# Two energies from one tunnel current

Thermometer and ammeter give an activation energy: the slope of $\ln J$ against $1/k_BT$. An energy analyser would give something else, the mean energy $E-E_F$ with which electrons cross, where $E$ counts only motion normal to the layer and $E_F$ is the Fermi level. How are the two related?

The data come from a semiclassical (WKB) model of a 5 nm dielectric with parameters close to those of Si₃N₄ and a 2.24 eV barrier, without image force. Only tunnelling is included. In the same model, conduction through traps is about $10^7$ times larger at 550 K, so the slope of the total leakage would not serve here.

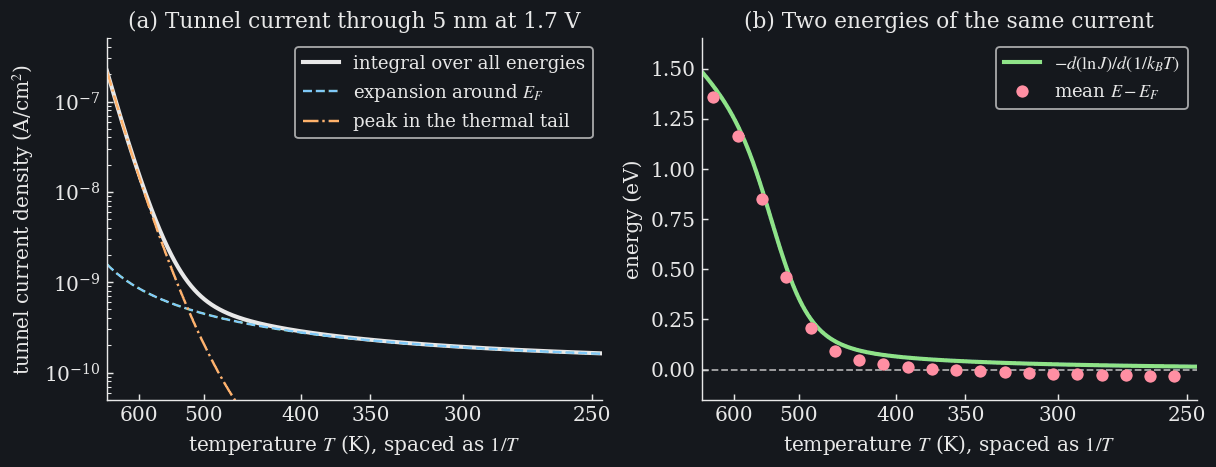

## Problem

1. Predict the mean energy near 630 K from panel (a) alone.
2. Explain the signs of the two energies at the cold end of panel (b).
3. Find the energy of the thermally excited electrons where they carry half the current.

## Solution

**1.** Let $\varepsilon$ be an electron's total energy above $E_F$, sideways motion included, and $f$ its Fermi occupation. Only $f$ depends on temperature, and

$$-\frac{\partial f}{\partial(1/k_BT)}=\varepsilon f(1-f).$$

The slope is therefore the current's average of $\varepsilon(1-f)$. In the thermal tail $f\ll1$, and sideways motion in two directions carries $k_BT$ on average:

$$\text{slope}\approx\langle E-E_F\rangle+k_BT.$$

On the white curve, read $2.2\times10^{-7}$ A/cm² at the left edge ($1/T=1.500\times10^{-3}$ K⁻¹) and $1.5\times10^{-8}$ A/cm² at 600 K:

$$\frac{\ln(2.2\times10^{-7}/1.5\times10^{-8})}{(1.667-1.500)\times10^{-3}/8.617\times10^{-5}}\ \text{eV}\approx1.39\ \text{eV}.$$

Subtracting $k_BT\approx0.05$ eV leaves 1.34 eV. Test this between the two leftmost pink points. These electrons still pass about 0.9 eV below the barrier top, so the steep Arrhenius slope is not the barrier height.

**2.** At the right edge, green lies above the zero line and pink below it. Green is positive because warming moves electrons from states below $E_F$ to states equally far above it, where they tunnel more easily. Pink is negative because $E$ leaves out sideways motion. In total energy, this current is balanced about $E_F$, so $\varepsilon$ averages close to zero. Sideways motion holds about 0.03 eV, and the mean $E-E_F$ lies below zero by roughly that amount.

**3.** Find where the blue and orange curves cross in panel (a). The white curve there stands at about twice their height, so the two groups add, each with half the current. Carry that temperature to panel (b) and read the pink height. Since the group around $E_F$ contributes almost nothing to the mean, double your reading: the hot group sits near 1 eV. The mean itself falls between the groups, and describes neither.

Cost: the calculation behind this took 0.1 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
